# Why is the ion-pairing time of Li⁺ in Ga-doped Ge equal to a dielectric relaxation time?

**Question.** I have germanium doped with gallium and a much smaller amount of lithium, held at 250 K. The Li⁺ donors move, the Ga⁻ acceptors do not, and each lithium ion ends up paired with a gallium ion. I have met two expressions for the time constant of this pairing:

$$\tau=\frac{1}{4\pi D R N_A}\qquad\text{and}\qquad \tau=\frac{\varepsilon}{q\mu N_A},\qquad R=\frac{q^2}{4\pi\varepsilon kT}.$$

The first looks like diffusion to a trap of radius $R$. The second contains neither a radius nor a temperature. How are they derived, why do they agree, and why does the actual contact distance of the pair drop out? What time results for 10¹⁵ cm$^{-3}$ of gallium?

---

**Answer.** The attraction of the acceptor draws the ions in so strongly that their density stays uniform almost down to contact. The capture rate is then the drift current of a uniform ion density in the acceptor's field, and Gauss's law fixes that current without reference to any radius. The derivation follows.

## Premises and conventions

SI units are used. The elementary charge is $q>0$, the permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$, and $k$ without a subscript is Boltzmann's constant.

1. Acceptors are fixed, carry charge $-q$ and have total density $N_A$. Donors are mobile, carry charge $+q$ and have initial density $N_0\ll N_A$, uniformly distributed and unpaired.
2. Unpaired donors move by drift and diffusion, with diffusion coefficient $D$ and mobility $\mu$. Their forces on each other are left out, because they are few.
3. A donor that reaches the contact distance $a$ from an unpaired acceptor is captured at once and never released. The pair is neutral and captures no further donor.
4. For the capture rate of one acceptor, its field is the Coulomb field in a medium of permittivity $\varepsilon$, and $R$ is small compared with the distance between acceptors. The neutralising holes are put back in Step 5.
5. The ion current around an acceptor is first taken as steady while the mean donor density falls. Step 5 examines this premise.

## Step 1: the equation for the ion current

Let $n(r)$ be the density of mobile donors at distance $r$ from one acceptor. In a radial field $E$, counted positive outwards, the outward particle current density is

$$j=-D\frac{dn}{dr}+\mu nE .$$

The coefficients $D$ and $\mu$ are linked. In thermal equilibrium $j=0$, and the Boltzmann distribution $n\propto e^{-qV/kT}$ with $E=-dV/dr$ gives $dn/dr=nqE/kT$. Inserting this into $j=0$ yields the Einstein relation

$$\mu=\frac{qD}{kT}.$$

The field of the acceptor is $E=-q/(4\pi\varepsilon r^2)$. Hence

$$\mu E=-\frac{qD}{kT}\,\frac{q}{4\pi\varepsilon r^2}=-\frac{DR}{r^2},\qquad R=\frac{q^2}{4\pi\varepsilon kT}.$$

The length $R$ is the separation at which the Coulomb energy of the two ions has magnitude $kT$. The number of donors flowing inwards through a sphere of radius $r$ per unit time is

$$J=-4\pi r^2 j=4\pi r^2D\left(\frac{dn}{dr}+\frac{R}{r^2}\,n\right).$$

In a steady state no donors accumulate between two spheres, so $J$ does not depend on $r$.

## Step 2: the capture rate of one acceptor

Since $\dfrac{d}{dr}e^{-R/r}=\dfrac{R}{r^2}e^{-R/r}$, multiplying the bracket by $e^{-R/r}$ turns it into a total derivative:

$$\frac{J}{4\pi D}\,\frac{e^{-R/r}}{r^2}=\frac{d}{dr}\left(n\,e^{-R/r}\right).$$

Integrate from $a$ to infinity. Capture at contact means $n(a)=0$. Far away the density has its mean value $n_\infty$, and $e^{-R/r}\to1$. The right-hand side therefore gives $n_\infty$. On the left,

$$\int_a^\infty\frac{e^{-R/r}}{r^2}\,dr=\frac{1}{R}\left[e^{-R/r}\right]_a^\infty=\frac{1-e^{-R/a}}{R}.$$

The capture rate of one acceptor is thus

$$J=\kappa\,n_\infty,\qquad \kappa=\frac{4\pi DR}{1-e^{-R/a}} .$$

For $a\ll R$ the exponential vanishes and

$$\kappa\to4\pi DR .$$

This is how the contact distance drops out. In the opposite limit, $R\ll a$, the denominator tends to $R/a$ and $\kappa\to4\pi Da$, the rate for an uncharged trap of radius $a$.

The contact distance $a$, in units of $R$, is the variable of the plot, which shows $\kappa$ divided by $4\pi DR$ together with its two limits; in these units no other parameter enters. On the left the full result lies on the horizontal line, where the contact distance has no influence, and on the right it approaches the rate for an uncharged trap.

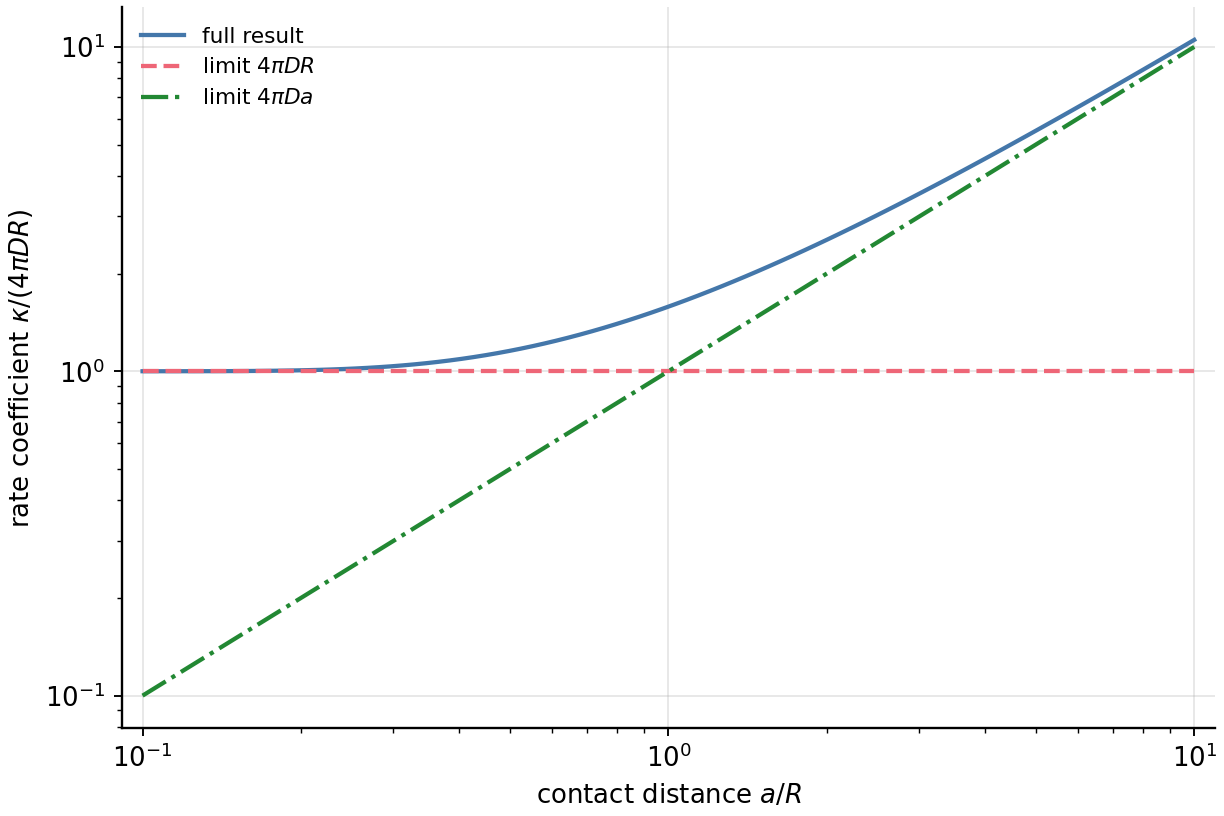

Integrating from $a$ to $r$ instead gives the density profile:

$$n(r)=n_\infty\,\frac{1-e^{R/r-R/a}}{1-e^{-R/a}} .$$

Near contact, $R/a-R/r\approx R(r-a)/a^2$. The deficit of ions therefore falls by a factor $e$ over a distance of about $a^2/R$, which is much shorter than $a$ when $a\ll R$. Outside this thin layer the density is uniform, the diffusion term is absent, and the whole current is drift.

## Step 3: from one acceptor to the decay of the donor density

Let $n(t)$ now be the mean density of unpaired donors. Each capture removes one donor and one acceptor from the unpaired population, so the density of unpaired acceptors is $N_A-(N_0-n)$. Each of them captures at rate $\kappa n$:

$$\frac{dn}{dt}=-\kappa\,n\,(N_A-N_0+n),\qquad n(0)=N_0 .$$

Write $M=N_A-N_0$ and separate variables, using

$$\frac{1}{n(M+n)}=\frac1M\left(\frac1n-\frac1{M+n}\right).$$

Integration from $0$ to $t$ gives

$$\frac{n}{M+n}=\frac{N_0}{N_A}\,e^{-\kappa Mt},$$

and solving for $n$,

$$n(t)=\frac{M N_0\,e^{-\kappa Mt}}{N_A-N_0\,e^{-\kappa Mt}} .$$

When the acceptors are in large excess, $N_0/N_A\to0$, we have $M\to N_A$, and the second term of the denominator disappears:

$$n(t)=N_0\,e^{-t/\tau},\qquad \tau=\frac{1}{\kappa N_A}=\frac{1}{4\pi DRN_A}.$$

The excess of acceptors is what makes the decay a single exponential: the supply of partners stays constant while the donors are used up.

The time at which half the donors are paired follows from the separated form with $n=N_0/2$:

$$t_{1/2}=\frac{\ln(2-N_0/N_A)}{\kappa\,(N_A-N_0)}\;\longrightarrow\;\tau\ln2 .$$

## Step 4: the second form of the time constant

Insert the definition of $R$ and then the Einstein relation in the form $D/kT=\mu/q$:

$$4\pi DRN_A=4\pi D\,\frac{q^2}{4\pi\varepsilon kT}\,N_A=\frac{q^2DN_A}{\varepsilon kT}=\frac{q\mu N_A}{\varepsilon}.$$

Therefore

$$\boxed{\;\tau=\frac{1}{4\pi DRN_A}=\frac{\varepsilon kT}{q^2DN_A}=\frac{\varepsilon}{q\mu N_A}\;}$$

Here $\mu$ is the mobility of the unpaired lithium ion, not that of the holes. The expression is the dielectric relaxation time of a medium with conductivity $q\mu N_A$. That conductivity combines the mobility of the donors with the density of the acceptors, so it is not the actual ionic conductivity, which is $q\mu n$.

Gauss's law gives the same result directly. The acceptor's field has total inward flux $q/\varepsilon$ through any sphere around it. A uniform donor density $n$ drifting in this field delivers $\mu n\,q/\varepsilon$ ions per unit time, whatever the radius of the sphere. Multiplying by $N_A$ and dividing by $n$ gives the decay rate $q\mu N_A/\varepsilon$. The temperature remains hidden in $\mu$.

## Step 5: does the steady current survive the decay?

The donor density falls while capture proceeds, and the crystal also contains holes that neutralise the acceptors. Both can be treated together in a cell model.

Give each acceptor a spherical cell of radius $b$ with volume $1/N_A$, so that

$$N_A=\frac{3}{4\pi b^3}.$$

Fill the cell with a uniform hole charge $+q$ in total. Lithium is again too dilute to contribute to the field. By Gauss's law,

$$E(r)=-\frac{q}{4\pi\varepsilon}\left(\frac1{r^2}-\frac{r}{b^3}\right).$$

This field vanishes at $r=b$, so a uniform donor density sends no current across the cell boundary.

**Point-like contact, $a\to0$.** Try a density $n(t)$ that is uniform throughout the cell. Its diffusion current is zero, and the continuity equation becomes

$$\frac{dn}{dt}=-\frac{1}{r^2}\frac{d}{dr}\left(r^2\mu nE\right)=-\frac{3DR}{b^3}\,n=-4\pi DRN_A\,n=-\frac{n}{\tau}.$$

The right-hand side does not depend on $r$, so the density stays uniform and decays exponentially with the same $\tau$. In this model the decay does not disturb the profile at all. The uniform hole charge supplies the field divergence that thins out the donors equally everywhere.

**Finite contact distance.** Now let $n(a)=0$ and feed donors into the region $a<r<b$ at a constant rate $g$ per unit volume until a steady state is reached. By Little's law, the number of donors present divided by the total feeding rate is the mean time $\bar t$ to capture for donors that start uniformly distributed.

The inward current at $r$ must carry everything fed in between $r$ and $b$:

$$4\pi r^2D\left[\frac{dn}{dr}+R\left(\frac1{r^2}-\frac r{b^3}\right)n\right]=\frac{4\pi}{3}\,g\,(b^3-r^3).$$

Define

$$\varphi(r)=R\left(\frac1r+\frac{r^2}{2b^3}\right),\qquad \frac{d\varphi}{dr}=-\frac{R\,(b^3-r^3)}{b^3r^2}.$$

The bracket equals $e^{\varphi}\,d(ne^{-\varphi})/dr$, so

$$\frac{d}{dr}\left(ne^{-\varphi}\right)=\frac{g\,(b^3-r^3)}{3Dr^2}\,e^{-\varphi}=\frac{gb^3}{3DR}\,\frac{d}{dr}e^{-\varphi}.$$

Because $b^3/(3DR)=\tau$, integration from $a$ gives

$$n(r)=g\tau\left[1-e^{\varphi(r)-\varphi(a)}\right].$$

Averaging over the cell and dividing by $g$,

$$\bar t=\tau\,(1-\delta),\qquad \delta=\frac{3}{b^3-a^3}\int_a^b r^2\,e^{\varphi(r)-\varphi(a)}\,dr .$$

The finite contact distance thus shortens the mean capture time by the fraction $\delta$, which can be evaluated for given $a$, $R$ and $b$.

## What pairing does to the charges

The unpaired acceptors number $N_A-N_0+n$ per unit volume and the unpaired donors number $n$. With all unpaired impurities ionised and thermally generated carriers left out, neutrality gives the hole density

$$p=(N_A-N_0+n)-n=N_A-N_0 .$$

Pairing leaves $p$ unchanged: the lithium goes on compensating gallium after it has been captured. The density of isolated charged impurities, however, is $N_A-N_0+2n$. It falls from $N_A+N_0$ to $N_A-N_0$ with the time constant $\tau$.

## Numerical illustration: Li⁺ in Ga-doped Ge at 250 K

Take $N_A=$ 10¹⁵ cm$^{-3}$ and $N_0=$ 10¹³ cm$^{-3}$. The static dielectric constant of germanium is $\varepsilon_r=$ 16.2 (compiled value, Ioffe Institute, 300 K), and it is assumed to hold at 250 K as well. Two further parameters of the model are assumed: an ionic diffusion coefficient $D=$ 10⁻¹² cm$^2$/s and a contact distance $a=$ 0.25 nm.

| Quantity | Formula | Value |
|---|---|---|
| Coulomb length | $R=q^2/(4\pi\varepsilon kT)$ | 4.13 nm |
| Cell radius | $b=(3/4\pi N_A)^{1/3}$ | 62.0 nm |
| Ionic mobility | $\mu=qD/kT$ | 4.64 × 10⁻¹¹ cm$^2$/(V s) |
| Rate coefficient | $\kappa=4\pi DR$ | 5.18 × 10⁻¹⁸ cm$^3$/s |
| Pairing time | $\tau=1/(\kappa N_A)$ | 193 s |
| Pairing time | $\tau=\varepsilon/(q\mu N_A)$ | 193 s |

The premises can be checked with the same numbers:

- **Separation of the acceptors.** $R$ is less than a tenth of $b$, as the capture rate of a single acceptor requires.
- **Contact distance.** The term left out of the denominator of $\kappa$ is $e^{-R/a}=$ 6.8 × 10⁻⁸. The cell model gives $\delta=$ 9.3 × 10⁻⁸ for the fractional shortening of the mean capture time.
- **Excess of acceptors.** The full solution of Step 3 leaves a fraction 0.3692 of the donors unpaired at $t=\tau$, against $e^{-1}=$ 0.3679 for the simple exponential. Half the donors are paired after 134.1 s by the full formula and after 133.7 s by $\tau\ln2$.

The time in seconds rests on the assumed $D$ and scales as $1/D$. The product $D\tau=\varepsilon kT/(q^2N_A)$ does not contain that assumption. It corresponds to a length $\sqrt{D\tau}=$ 139 nm.

For this model of Li⁺ in Ga-doped germanium, the pairing time is therefore **$\tau=$ 193 s**.